# Appendix: Limits and scaling of the modification front in a deep hole

## A.1 Model and premises

In the modification step of atomic layer etching, a reactant gas converts the wall of a cylindrical hole of diameter $d$ and depth $L$. Let $x$ be the distance from the mouth, $n(x,t)$ the number density of the reactant and $\theta(x,t)$ the modified fraction of the wall, or coverage. If the subsequent removal step takes off a thickness proportional to $\theta$, the etch profile of one cycle, divided by its saturated value, is $\theta(x)$. Three premises are used.

1. Molecules of mass $m$ collide with the wall and not with each other, and are re-emitted diffusely at temperature $T$. The density varies over lengths much greater than $d$. Transport is then Knudsen diffusion, with $D=\bar v d/3$ and $\bar v=\sqrt{8k_BT/\pi m}$.
2. Molecules strike the wall with flux $n\bar v/4$ and stick with probability $s(1-\theta)$, where $s$ is the initial sticking probability. Uptake is irreversible and saturates at $\sigma$ molecules per unit area. Adsorbed molecules do not move, and gaseous products do not react.
3. At $t=0$ the hole is empty and unmodified. Afterwards the density at the mouth is $n_0$. The bottom reflects molecules without taking them up, and $d$ stays constant.

The wall area per unit volume is $4/d$, so the balances for gas and wall are

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-\frac{s\bar v}{d}(1-\theta)n,\qquad \sigma\frac{\partial\theta}{\partial t}=\frac{s\bar v}{4}(1-\theta)n. \tag{1}$$

## A.2 Dimensional analysis

The profile depends on $s$ and on six dimensional quantities: $d$, $L$, $\bar v$, $n_0$, $\sigma$ and $t$. Multiplying $n_0$ and $\sigma$ by the same factor leaves $\theta$ unchanged, so the number of molecules counts as a dimension beside length and time. Buckingham's theorem leaves three groups in addition to $s$. The scales

$$\lambda=\sqrt{\frac{Dd}{s\bar v}}=\frac{d}{\sqrt{3s}},\qquad \tau=\frac{4\sigma}{s\bar v n_0} \tag{2}$$

absorb $s$ into those three groups:

| Group | Definition | Meaning |
|---|---|---|
| Dose $U$ | $t/\tau$ | time in units of the saturation time at the mouth |
| Thiele modulus $\Phi$ | $L/\lambda=\sqrt{3s}\,L/d$ | depth in units of the reaction length |
| Storage ratio $\varepsilon$ | $\lambda^2/D\tau=n_0d/4\sigma$ | gas content of the filled hole over the capacity of its wall |

With $\xi=x/\lambda$, $c=n/n_0$ and primes for $\partial/\partial\xi$, Eq. (1) becomes $\varepsilon\,\partial c/\partial U=c''-(1-\theta)c$ and $\partial\theta/\partial U=(1-\theta)c$. Define the local dose $u=\int_0^U c\,dU$. The wall equation integrates to $\theta=1-e^{-u}$. The sink in the gas equation equals $\partial\theta/\partial U$, so that equation can also be integrated from the empty initial state:

$$u''=1-e^{-u}+\varepsilon\frac{\partial u}{\partial U},\qquad u(0)=U,\qquad u'(\Phi)=0. \tag{3}$$

Let $S=|\partial\theta/\partial x|$ at the point $x_h=\lambda\xi_h$ where $\theta=1/2$. By Eq. (3), $S\lambda$ is a function of $U$, $\Phi$ and $\varepsilon$.

## A.3 The reference limit: quasi-steady gas and a very deep hole

Set $\varepsilon=0$ and $\Phi\to\infty$, so that $u$ and $u'$ vanish far down the hole. Multiplying Eq. (3) by $u'$ and integrating gives

$$\tfrac12u'^2=G(u),\qquad G(u)=u-1+e^{-u}=-\ln(1-\theta)-\theta. \tag{4}$$

The dose falls with depth, so $u'=-\sqrt{2G}$ and

$$\xi-\xi_h=\int_u^{\ln2}\frac{dw}{\sqrt{2G(w)}},\qquad \xi_h=\int_{\ln2}^{U}\frac{dw}{\sqrt{2G(w)}}. \tag{5}$$

The profile depends on $U$ through the shift $\xi_h$ alone: the front has a fixed shape. Its slope is $|\theta'|=(1-\theta)\sqrt{2G}$. At half coverage $u=\ln2$ and $G$ takes the value $G_h=\ln2-\tfrac12$, so

$$S_\infty=\frac{\sqrt{2G_h}}{2\lambda}=\frac{\sqrt{6s}}{2d}\sqrt{\ln2-\tfrac12}. \tag{6}$$

Numerically, $S_\infty$ is 0.538 $\sqrt s/d$. It contains neither $n_0$, $\sigma$, $\bar v$ nor $t$. Inverting Eq. (6) for any observed slope defines the apparent sticking probability

$$s_{\rm app}=\frac{2\,(Sd)^2}{3G_h}, \tag{7}$$

which is 3.45 $(Sd)^2$ and equals $s$ in the reference limit. A small relative error in $S$ is doubled in $s_{\rm app}$.

The steepest point of the front satisfies $2G=\theta$, which gives $\theta$ = 0.583. Inserting the slope at that point into Eq. (7) would overestimate $s$ by a factor of 1.05.

Ahead of the front, $2G=u^2(1-u/3+\dots)$. Separating the logarithmic part of Eq. (5) gives an exponential tail,

$$u\to Ae^{-(\xi-\xi_h)},\qquad A=\ln2\;\exp\int_0^{\ln2}\left[\frac1{\sqrt{2G(w)}}-\frac1w\right]dw, \tag{8}$$

with $A$ = 0.778.

## A.4 Small and large dose

Keep $\varepsilon=0$ and $\Phi\to\infty$.

**Small dose.** For $U\ll1$, write $u=Uu_1+U^2u_2+\dots$ Equation (3) gives $u_1''=u_1$ and $u_2''-u_2=-u_1^2/2$, with $u_1(0)=1$ and $u_2(0)=0$. The decaying solutions are $u_1=e^{-\xi}$ and $u_2=(e^{-\xi}-e^{-2\xi})/6$. Since $\theta=u-u^2/2+\dots$,

$$\theta=Ue^{-\xi}\left[1+U\left(\tfrac16-\tfrac23e^{-\xi}\right)+O(U^2)\right]. \tag{9}$$

At leading order the profile grows in height without moving, and its decay length $\lambda$ determines $s$.

**Crossover.** The mouth reaches half coverage at $U=\ln2$. Before the time $\tau\ln2$ there is no half-coverage point. Afterwards that point moves inward with speed $d\xi_h/dU=1/\sqrt{2G(U)}$, by Eq. (5).

**Large dose.** Because $dG/dw=1-e^{-w}$, the integrand of Eq. (5) equals $d\sqrt{2G}/dw+e^{-w}/\sqrt{2G}$. The integral of the second term converges at infinity. For $U\gg1$, therefore,

$$\xi_h=\sqrt{2(U-1)}+C+O(e^{-U}),\qquad C=\int_{\ln2}^\infty\frac{e^{-w}\,dw}{\sqrt{2G(w)}}-\sqrt{2G_h}, \tag{10}$$

with $C$ = −0.161. Expanding the root and restoring dimensions gives

$$x_h=x_0+C\lambda-\frac{\lambda^2}{x_0}+\dots,\qquad x_0=\lambda\sqrt{2U}=d\sqrt{\frac{\bar vn_0t}{6\sigma}}. \tag{11}$$

The leading term is independent of $s$. At fixed exposure $n_0t$, we have $\lambda\propto s^{-1/2}$ and $U\propto s$, so Eq. (5) yields

$$\frac{\partial\ln x_h}{\partial\ln s}=\frac{U}{\xi_h\sqrt{2G(U)}}-\frac12. \tag{12}$$

This sensitivity tends to zero at large dose, whereas $\partial\ln S_\infty/\partial\ln s=1/2$ at every dose above $\ln2$. At known exposure, the position of a well-advanced front thus measures the capacity $\sigma$, and its slope measures $s$.

## A.5 Deep and shallow holes

Keep $\varepsilon=0$ and let $\Phi$ be finite. Denote the dose and coverage at the bottom by $u_b$ and $\theta_b$. The condition $u'(\Phi)=0$ changes Eq. (4) to $u'^2/2=G(u)-G(u_b)$. While the half-coverage point lies inside the hole, that is for $u_b\le\ln2\le U$,

$$\frac{s_{\rm app}}{s}=1-\frac{G(u_b)}{G_h}=1-\frac{-\ln(1-\theta_b)-\theta_b}{\ln2-\tfrac12}. \tag{13}$$

The bottom flattens the front and lowers $s_{\rm app}$. A reading of $\theta_b$ suffices to correct for it.

**Deep hole.** Let $\Delta=\Phi-\xi_h$ be the distance left ahead of the front. For $\Delta\gg1$ the dose near the bottom is small, Eq. (3) is linear there, and $u=u_b\cosh(\Phi-\xi)$. Matching the part that grows towards the mouth to Eq. (8) gives $u_b=2Ae^{-\Delta}$. With $G(u_b)\simeq u_b^2/2$,

$$\frac{s_{\rm app}}{s}\simeq1-\frac{2A^2}{G_h}e^{-2\Delta}. \tag{14}$$

The relative deficit stays below a small tolerance $\eta$ as long as $\Delta$ exceeds

$$\Delta_\eta=\tfrac12\ln\frac{2A^2}{\eta G_h}. \tag{15}$$

**Shallow hole.** For $\Phi\ll1$, still with $L\gg d$, expand about the bottom in $y=\Phi-\xi$. Equation (3) gives

$$u=u_b+\tfrac12\theta_by^2+\tfrac1{24}\theta_b(1-\theta_b)y^4+\dots$$

The coverage at the mouth then exceeds that at the bottom by

$$\theta(0)-\theta_b=\tfrac12\theta_b(1-\theta_b)\Phi^2\left[1+\frac{1-4\theta_b}{12}\Phi^2+O(\Phi^4)\right]. \tag{16}$$

When the bottom reaches half coverage, the mean slope $\bar S=[\theta(0)-\theta_b]/L$ is

$$\bar S=\frac{3sL}{8d^2}\left[1-\frac{\Phi^2}{12}+O(\Phi^4)\right]. \tag{17}$$

At leading order this slope is proportional to $s$ and to $L$, whereas the deep-hole slope is proportional to $\sqrt s$ and independent of $L$.

**Crossover.** The leading term of Eq. (17) is $\Phi/8\lambda$. It equals $S_\infty$ at $\Phi_c=4\sqrt{2G_h}$, which is 2.49. The corresponding aspect ratio is $L/d=\Phi_c/\sqrt{3s}$.

## A.6 Gas storage

**Small storage ratio.** Return to the very deep hole and keep $\varepsilon$ to first order. Multiplying Eq. (3) by $u'$ and integrating along the profile gives

$$\tfrac12u'^2=G(u)+\varepsilon\int_0^u\frac{\partial u}{\partial U}\,du.$$

The integrand is needed at zeroth order, where Eq. (5) gives $\partial u/\partial U=\sqrt{G(u)/G(U)}$. At half coverage,

$$\frac{s_{\rm app}}{s}=1+\frac{\varepsilon J}{G_h\sqrt{2G(U)}}+\dots,\qquad J=\int_0^{\ln2}\sqrt{2G(w)}\,dw, \tag{18}$$

with $J$ = 0.223. Storage steepens the front in proportion to its speed. The first-order term is largest at $U=\ln2$, where it is 1.86 $\varepsilon$, and it falls as $U^{-1/2}$ at large dose.

**Large storage ratio.** At $\varepsilon=1$ the filled hole holds as many molecules in the gas as its wall can bind. The density needed for this is restricted by the first premise. For hard spheres of diameter $\delta$, the mean free path is $\ell=1/(\sqrt2\pi\delta^2n_0)$, and that premise requires a Knudsen number $\mathrm{Kn}=\ell/d\gg1$. The product

$$\varepsilon\,\mathrm{Kn}=\frac1{4\sqrt2\,\pi\delta^2\sigma} \tag{19}$$

is independent of pressure and diameter. Whenever it is below unity, Knudsen transport implies $\varepsilon\ll1$. Rising pressure then reaches $\mathrm{Kn}=1$ before $\varepsilon=1$, and the regime of large $\varepsilon$ lies outside the premises.

## A.7 Small and large sticking probability

At fixed geometry and exposure, $U$ and $\Phi^2$ are both proportional to $s$, and $\varepsilon$ is independent of it. The ratio

$$\frac{2U}{\Phi^2}=\frac{x_0^2}{L^2}=\frac t{t_L},\qquad t_L=\frac{6\sigma L^2}{\bar vn_0d^2}, \tag{20}$$

is also independent of $s$; $t_L$ is the time at which $x_0$ reaches the bottom. The crossovers $U=\ln2$ and $\Phi=\Phi_c$ become

$$s_U=\frac{4\sigma\ln2}{\bar vn_0t},\qquad s_\Phi=\frac{\Phi_c^2d^2}{3L^2}. \tag{21}$$

**Small sticking probability.** Take $\varepsilon=0$ and $s$ far below both values. The linearised Eq. (3) gives $u=U\cosh(\Phi-\xi)/\cosh\Phi$, and hence

$$\theta=U\left[1-\tfrac12U-\left(\Phi\xi-\tfrac12\xi^2\right)+O(s^2)\right]. \tag{22}$$

The coverage is uniform and proportional to $s$ at leading order. The two corrections, both of relative order $s$, come from site blocking and from depletion of the gas.

**Large sticking probability.** For $s$ far above both values and $t<t_L$, the profile approaches a step at $x_0$. Its width and its leading displacement $C\lambda$ both shrink as $s^{-1/2}$. The first premise requires $\lambda\gg d$, which by Eq. (2) means $s\ll1/3$.

Under the premises of Section A.1, Eq. (6) therefore applies when $s\ll1/3$, $\varepsilon\ll1$, $U>\ln2$ and $\Delta>\Delta_\eta$.

## A.8 Numbers for SF₄ on hafnia

Consider a hafnia-lined hole of diameter 80 nm and depth 8 µm. It is exposed for 200 ms to SF₄ of molecular mass 108 amu at 550 K and a pressure $p$ of 10 Pa, with $n_0=p/k_BT$. The model has three assumed parameters: a sticking probability $s$ = 0.005, a capacity $\sigma$ = 4 nm⁻² and a collision diameter $\delta$ = 0.5 nm. The results below belong to this model.

| Quantity | Value |
|---|---|
| Mean speed $\bar v$ | 328 m/s |
| Reaction length $\lambda$ | 653 nm, or 8.16 diameters |
| Saturation time $\tau$ | 7.40 ms |
| Dose $U$ | 27.0 |
| Thiele modulus $\Phi$ | 12.2 |
| Storage ratio $\varepsilon$ | 6.58 × 10⁻⁶ |
| Knudsen number | 8550 |
| Slope $S_\infty$ | 0.476 µm⁻¹ |
| Width from $\theta=9/10$ to $1/10$, Eq. (5) | 2.25 µm |
| Leading position $x_0$ | 4.80 µm |
| Position $x_h$, Eq. (5) | 4.61 µm |

The three terms of Eq. (11) give 4.61 µm for the position. Its sensitivity to $s$, from Eq. (12), is 0.0310, less than a tenth of that of the slope.

The plot below shows the position of the half-coverage point against exposure time in the limit of a very deep hole, with $s$ = 0.005, $p$ = 10 Pa and the other parameters as above. The point enters the hole at $t=\tau\ln2$, which is 5.13 ms, and always lags behind the leading term $x_0\propto\sqrt t$. The three terms of Eq. (11) overestimate the position at first, but follow the full result closely after a few saturation times.

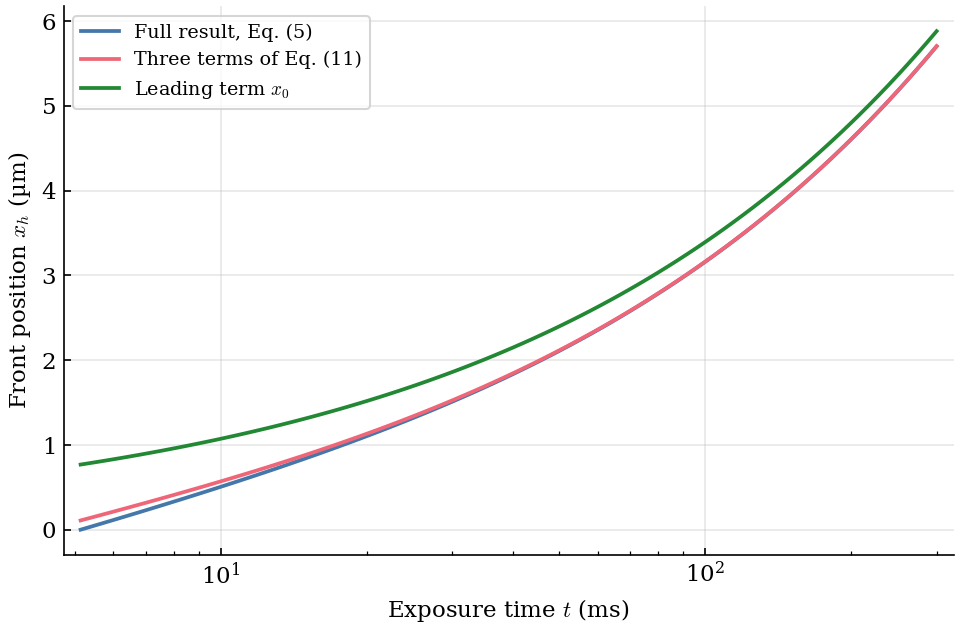

The front lies $\Delta$ = 5.19 reaction lengths above the bottom. By Eq. (14), the bottom lowers $s_{\rm app}$ by a fraction 1.9 × 10⁻⁴. By Eq. (18), storage raises it by a fraction 1.1 × 10⁻⁶. Both corrections are below one part in a thousand. The product in Eq. (19) is 0.0563, which is below unity, so Knudsen transport implies a quasi-steady gas in this model.

Varying one parameter at a time gives the following crossovers.

| Parameter | Condition | Crossover value |
|---|---|---|
| Time | $U=\ln2$ | 5.13 ms |
| Time | $x_0=L$ | 555 ms |
| Depth | $\Phi=\Phi_c$ | 1.62 µm, aspect ratio 20.3 |
| Sticking probability | $U=\ln2$ | 1.28 × 10⁻⁴ |
| Sticking probability | $\Phi=\Phi_c$ | 2.06 × 10⁻⁴ |
| Pressure | $\mathrm{Kn}=1$ | 8.55 × 10⁴ Pa |

For a tolerance $\eta$ = 0.01, Eq. (15) requires $\Delta_\eta$ = 3.22, or 2.10 µm of hole ahead of the front. By Eq. (10), this margin is used up at $U\simeq1+(\Phi-\Delta_\eta-C)^2/2$. The slope at half coverage therefore returns the model's sticking probability within that tolerance for exposure times between 5.13 ms and about 320 ms.